# Mobilities from the free-energy decay of a shorted GaAs p-i-n diode

## Problem

A one-dimensional drift-diffusion simulation follows a GaAs p-i-n diode after an optical pulse has ended, with both ohmic contacts at zero bias. Run a starts with pairs near the p side, run b with pairs near the n side. The electron and hole mobilities $\mu_n$ and $\mu_p$ are constants, the same in both runs, and are missing from the log. The logged values below were made for this exercise and rounded.

| Quantity | Run a | Run b | Unit |
|---|---:|---:|---|
| initial free energy $F_0$ | 97.6 | 98.1 | eV/µm² |
| final free energy $F_1$ | 8.6 | 7.5 | eV/µm² |
| recombination loss $P$ | 2.4 | 5.6 | eV/µm² |
| electron weight $A$ | 134 | 11.3 | eV V ps/µm⁴ |
| hole weight $B$ | 201 | 2610 | eV V ps/µm⁴ |

With $q>0$, electron and hole densities $n,p$, and quasi-Fermi potentials $\phi_n,\phi_p$, the last three rows are

$$A=q\!\int\! dt\,dx\; n|\partial_x\phi_n|^2,\quad B=q\!\int\! dt\,dx\; p|\partial_x\phi_p|^2,\quad P=q\!\int\! dt\,dx\; R(\phi_p-\phi_n).$$

Each energy entry has standard uncertainty $s=$ 0.1 eV/µm², and each weight has relative standard uncertainty $\rho=$ 0.5 %. Rounding is included, and all errors are independent.

(a) Derive the free-energy balance. (b) Find the mobilities. (c) Propagate the errors.

## Solution

### (a) Free-energy balance

Take Boltzmann statistics, a uniform constant temperature $T$, and a permittivity $\varepsilon$ and doping $C$ that are constant in time. With $V_T=k_BT/q$ and electrostatic potential $\psi$,

$$n=n_i e^{(\psi-\phi_n)/V_T},\qquad p=n_i e^{(\phi_p-\psi)/V_T},$$

$$-\nabla\!\cdot(\varepsilon\nabla\psi)=q(p-n+C),\qquad J_n=-q\mu_n n\nabla\phi_n,\qquad J_p=-q\mu_p p\nabla\phi_p,$$

$$q\,\partial_t n=\nabla\!\cdot J_n-qR,\qquad q\,\partial_t p=-\nabla\!\cdot J_p-qR,$$

where $R=r(n,p)(np-n_i^2)$ and $r\ge0$. Let the subscript eq denote equilibrium, where both quasi-Fermi potentials are zero, and let $u=\psi-\psi_{\rm eq}$. Define

$$F=\int\Big[\tfrac{\varepsilon}{2}|\nabla u|^2+k_BT\Big(n\ln\tfrac{n}{n_{\rm eq}}-n+n_{\rm eq}+p\ln\tfrac{p}{p_{\rm eq}}-p+p_{\rm eq}\Big)\Big]dV .$$

At zero-bias ohmic contacts $u=\phi_n=\phi_p=0$. At insulated boundaries the normal components of $\nabla\psi$, $J_n$ and $J_p$ vanish. Integrating the field term by parts and using the time derivative of Poisson's equation gives

$$\int\varepsilon\nabla u\cdot\nabla\partial_t\psi\,dV=q\int u\,(\partial_t p-\partial_t n)\,dV .$$

The density relations give $k_BT\ln(n/n_{\rm eq})=q(u-\phi_n)$ and $k_BT\ln(p/p_{\rm eq})=q(\phi_p-u)$. The terms in $u$ therefore cancel:

$$\frac{dF}{dt}=q\int(\phi_p\,\partial_t p-\phi_n\,\partial_t n)\,dV .$$

Insert the continuity equations and integrate by parts again. The boundary terms vanish on both kinds of boundary, so

$$\boxed{\frac{dF}{dt}=-q\int\big[\mu_n n|\nabla\phi_n|^2+\mu_p p|\nabla\phi_p|^2+R(\phi_p-\phi_n)\big]dV}$$

The first two terms in the bracket are nonnegative because the mobilities and densities are positive. The third is nonnegative because $np-n_i^2=n_i^2\big(e^{(\phi_p-\phi_n)/V_T}-1\big)$ has the sign of $\phi_p-\phi_n$.

### (b) Mobilities

In one dimension $F$ is an energy per area. Integrating the balance over the time of each run gives

$$d_i\equiv F_{0,i}-F_{1,i}-P_i=\mu_nA_i+\mu_pB_i,\qquad i=a,b.$$

The transport losses are $d_a=$ 86.6 eV/µm² and $d_b=$ 85 eV/µm². With $\Delta=A_aB_b-A_bB_a\neq0$, the solution is

$$\mu_n=\frac{B_bd_a-B_ad_b}{\Delta},\qquad \mu_p=\frac{A_ad_b-A_bd_a}{\Delta}.$$

Hence $\mu_n=$ 6010 cm²/(V s) and $\mu_p=$ 300 cm²/(V s).

The line of run b is nearly flat, so this run mainly fixes $\mu_p$, while the steeper line of run a then fixes $\mu_n$ where the two cross. Each line shows the pairs of mobilities that satisfy the balance of one run, with $d_i$, $A_i$ and $B_i$ held at the values from the log.

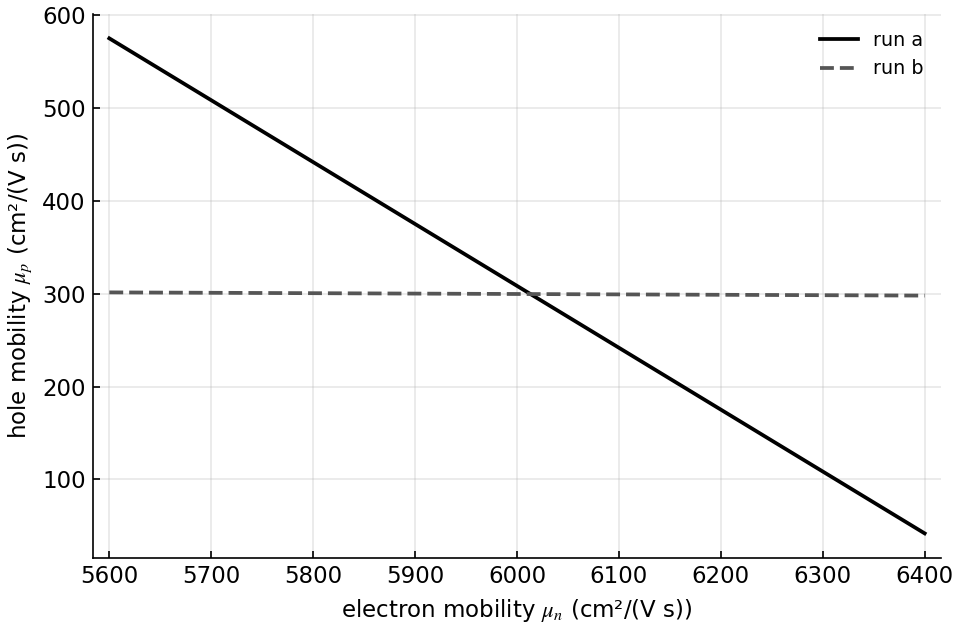

### (c) Error propagation

To first order, a change of the data obeys

$$A_i\,\delta\mu_n+B_i\,\delta\mu_p=e_i,\qquad e_i=\delta d_i-\mu_n\,\delta A_i-\mu_p\,\delta B_i .$$

Three energy entries enter each $d_i$ with coefficient $\pm1$. Thus $e_a$ and $e_b$ are independent, with variances

$$\sigma_i^2=3s^2+\rho^2\big[(\mu_nA_i)^2+(\mu_pB_i)^2\big].$$

Solving the linear system for the changes yields

$$\operatorname{var}\mu_n=\frac{B_b^2\sigma_a^2+B_a^2\sigma_b^2}{\Delta^2},\qquad
\operatorname{var}\mu_p=\frac{A_b^2\sigma_a^2+A_a^2\sigma_b^2}{\Delta^2},$$

$$\operatorname{cov}(\mu_n,\mu_p)=-\frac{A_bB_b\sigma_a^2+A_aB_a\sigma_b^2}{\Delta^2}.$$

The data give $\sigma_a=$ 0.44 eV/µm² and $\sigma_b=$ 0.43 eV/µm². In both runs the weight errors contribute more variance than the energy errors.

**Answer, with standard uncertainties:**

| Parameter | Value | Uncertainty | Unit |
|---|---:|---:|---|
| $\mu_n$ | 6013 | 33 | cm²/(V s) |
| $\mu_p$ | 299.6 | 1.7 | cm²/(V s) |

The correlation coefficient is −0.16. Its sign follows from the positive weights: at fixed transport loss, a larger value of one mobility requires a smaller value of the other. These mobilities are parameters of the simulated model.